\section*{Inferring transmission and scattering phase from a charge sensor}

\textbf{Problem.} A point contact in a Si/SiGe device senses which of two charge states, $j=0,1$, a double dot occupies. The bias is 0.1 mV. The data below were made for this exercise and rounded as readings are. Their errors are independent standard errors; $V$ is taken as exact.

\begin{center}
\begin{tabular}{lll}
quantity & value & error \\ \hline
mean current $\bar I=(I_0+I_1)/2$ & 1.55 nA & 0.01 nA \\
current step $\Delta I=|I_1-I_0|$ & 0.077 nA & 0.001 nA \\
bias-induced dephasing rate $\Gamma_\phi$ & 7.7 $\mu$s$^{-1}$ & 0.2 $\mu$s$^{-1}$
\end{tabular}
\end{center}

Find the mean transmission, its step, and the change in relative scattering phase. Does the sensor reach its quantum limit?

\textbf{Model.} Premises:
\begin{itemize}
\item one spin- and valley-resolved channel conducts, at zero temperature;
\item the amplitudes $t_j,r_j$ do not depend on energy within the bias window;
\item the dot does not tunnel between its states;
\item sensor scattering causes all of $\Gamma_\phi$, defined by $|\rho_{01}(t)|=|\rho_{01}(0)|e^{-\Gamma_\phi t}$.
\end{itemize}
Take $e>0$, $T_j=|t_j|^2$, $R_j=|r_j|^2=1-T_j$.

\textbf{Coherence per electron.} Where both leads are filled, the overlap of the outgoing states is $\det(S_1^\dagger S_0)$, of modulus 1. In the bias window one lead is filled and sends in $\nu=eV/h$ electrons per unit time. Each multiplies $\rho_{01}$ by
\begin{equation}
O=t_1^*t_0+r_1^*r_0 .
\end{equation}
Let $\varphi$ be the phase of $t_1^*t_0$ minus that of $r_1^*r_0$. Then
\begin{equation}
|O|^2=T_0T_1+R_0R_1+2\sqrt{T_0T_1R_0R_1}\,\cos\varphi .
\end{equation}
At long times, keeping the exponent linear in $t$, $\Gamma_\phi=-\nu\ln|O|$.

\textbf{Weak coupling.} Put $T_{0,1}=T\mp\Delta T/2$ and $u=T(1-T)$. To second order in $\Delta T$ and $\varphi$,
\begin{equation}
\frac{\Gamma_\phi}{\nu}=\frac{(\Delta T)^2}{8u}+\frac{u\varphi^2}{2}
\;\ge\;\frac{(\Delta T)^2}{8u}.
\end{equation}
For $0<T<1$, equality at this order requires $\varphi=0$.

\textbf{Link to the noise.} Of $N$ incident electrons, the number transmitted has variance $Nu$. The one-sided zero-frequency noise is therefore $S_I=2e^2\nu u=2e\bar I(1-T)$, evaluated at the mean transmission. With $\Delta I=e\nu|\Delta T|$,
\begin{equation}
\Gamma_{\min}=\nu\frac{(\Delta T)^2}{8u}=\frac{(\Delta I)^2}{4S_I}.
\end{equation}

\textbf{Why this is a quantum limit.} Let $P_j(n)$ be the binomial distribution of the transmitted number. Then
\begin{equation}
\sum_n\sqrt{P_0(n)P_1(n)}=\left(\sqrt{T_0T_1}+\sqrt{R_0R_1}\right)^N .
\end{equation}
At $\varphi=0$ this equals $|O|^N$: coherence falls by the same factor as the overlap of the two count distributions. A nonzero $\varphi$ adds dephasing without changing these distributions.

\textbf{Inversion.} With $g=\Gamma_\phi/\nu$,
\begin{equation}
T=\frac{\bar I}{e\nu},\qquad |\Delta T|=\frac{\Delta I}{e\nu},\qquad
\varphi^2=\frac{2g}{u}-\frac{(\Delta T)^2}{4u^2}.
\end{equation}
The data fix $|\varphi|$ but not its sign, since $|O|$ is even in $\varphi$.

\textbf{Errors.} The first two relations are linear, so $\sigma_T=\sigma_{\bar I}/(e\nu)$ and $\sigma_{\Delta T}=\sigma_{\Delta I}/(e\nu)$; also $\sigma_g=\sigma_\Gamma/\nu$. Differentiate $\varphi^2$ and divide by $2|\varphi|$. To first order, the contributions to $\sigma_\varphi$ are
\begin{equation}
c_g=\frac{\sigma_g}{u|\varphi|},\quad
c_\Delta=\frac{|\Delta T|\,\sigma_{\Delta T}}{4u^2|\varphi|},\quad
c_T=\frac{|1-2T|}{2u^2|\varphi|}\left|2g-\frac{(\Delta T)^2}{2u}\right|\sigma_T ,
\end{equation}
and $\sigma_\varphi^2=c_g^2+c_\Delta^2+c_T^2$. For the efficiency $\eta=\Gamma_{\min}/\Gamma_\phi$, logarithmic differentiation gives
\begin{equation}
\left(\frac{\sigma_\eta}{\eta}\right)^2=
\left(\frac{2\sigma_{\Delta I}}{\Delta I}\right)^2+
\left(\frac{\sigma_\Gamma}{\Gamma_\phi}\right)^2+
\left(\frac{(1-2T)\sigma_T}{u}\right)^2 .
\end{equation}

\textbf{Numbers.} The attempt rate is $\nu=$ 24.2 ns$^{-1}$, and $\Gamma_{\min}=$ 4.97 $\mu$s$^{-1}$. The inferred parameters are

\begin{center}
\begin{tabular}{lll}
parameter & value & error \\ \hline
$T$ & 0.400 & 0.003 \\
$|\Delta T|$ & 0.0199 & 0.0003 \\
$|\varphi|$ (rad) & 0.0306 & 0.0013 \\
$\eta$ & 0.65 & 0.02
\end{tabular}
\end{center}

Relative to $|\varphi|$, the contributions $c_g$, $c_\Delta$, $c_T$ are 3.7\%, 2.4\% and 0.089\%. The dephasing rate thus contributes most to the phase error.

\textbf{Check.} Solving $\Gamma_\phi=-\nu\ln|O|$ without expansion gives $|\varphi|=$ 0.0306 rad. The shift is less than a tenth of $\sigma_\varphi$.

\textbf{Answer.} The efficiency lies more than five standard errors below 1. Within the model the sensor misses its quantum limit, and the excess rate $\Gamma_\phi-\Gamma_{\min}=$ 2.73 $\mu$s$^{-1}$ comes from information carried by the relative transmission--reflection phase.

The dephasing rate touches the quantum limit only at $\varphi=0$ and rises to the measured value at two phases of opposite sign, $\varphi=\pm$0.0306 rad. The curve shows the weak-coupling $\Gamma_\phi$ against $\varphi$, with the bias held at 0.1 mV, $T$ at 0.400 and $|\Delta T|$ at 0.0199; the horizontal lines mark the measured rate and $\Gamma_{\min}$.

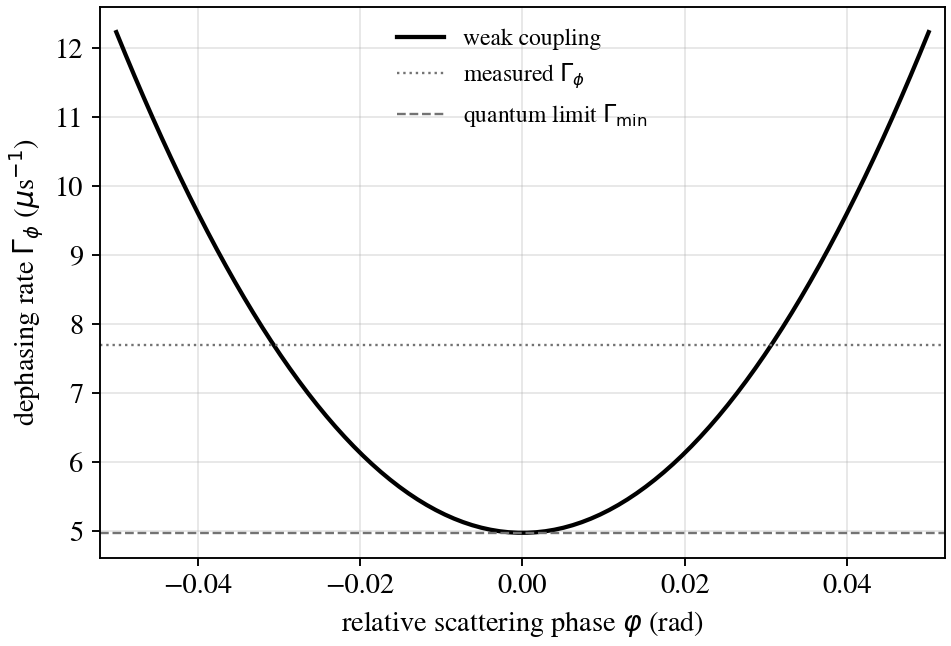

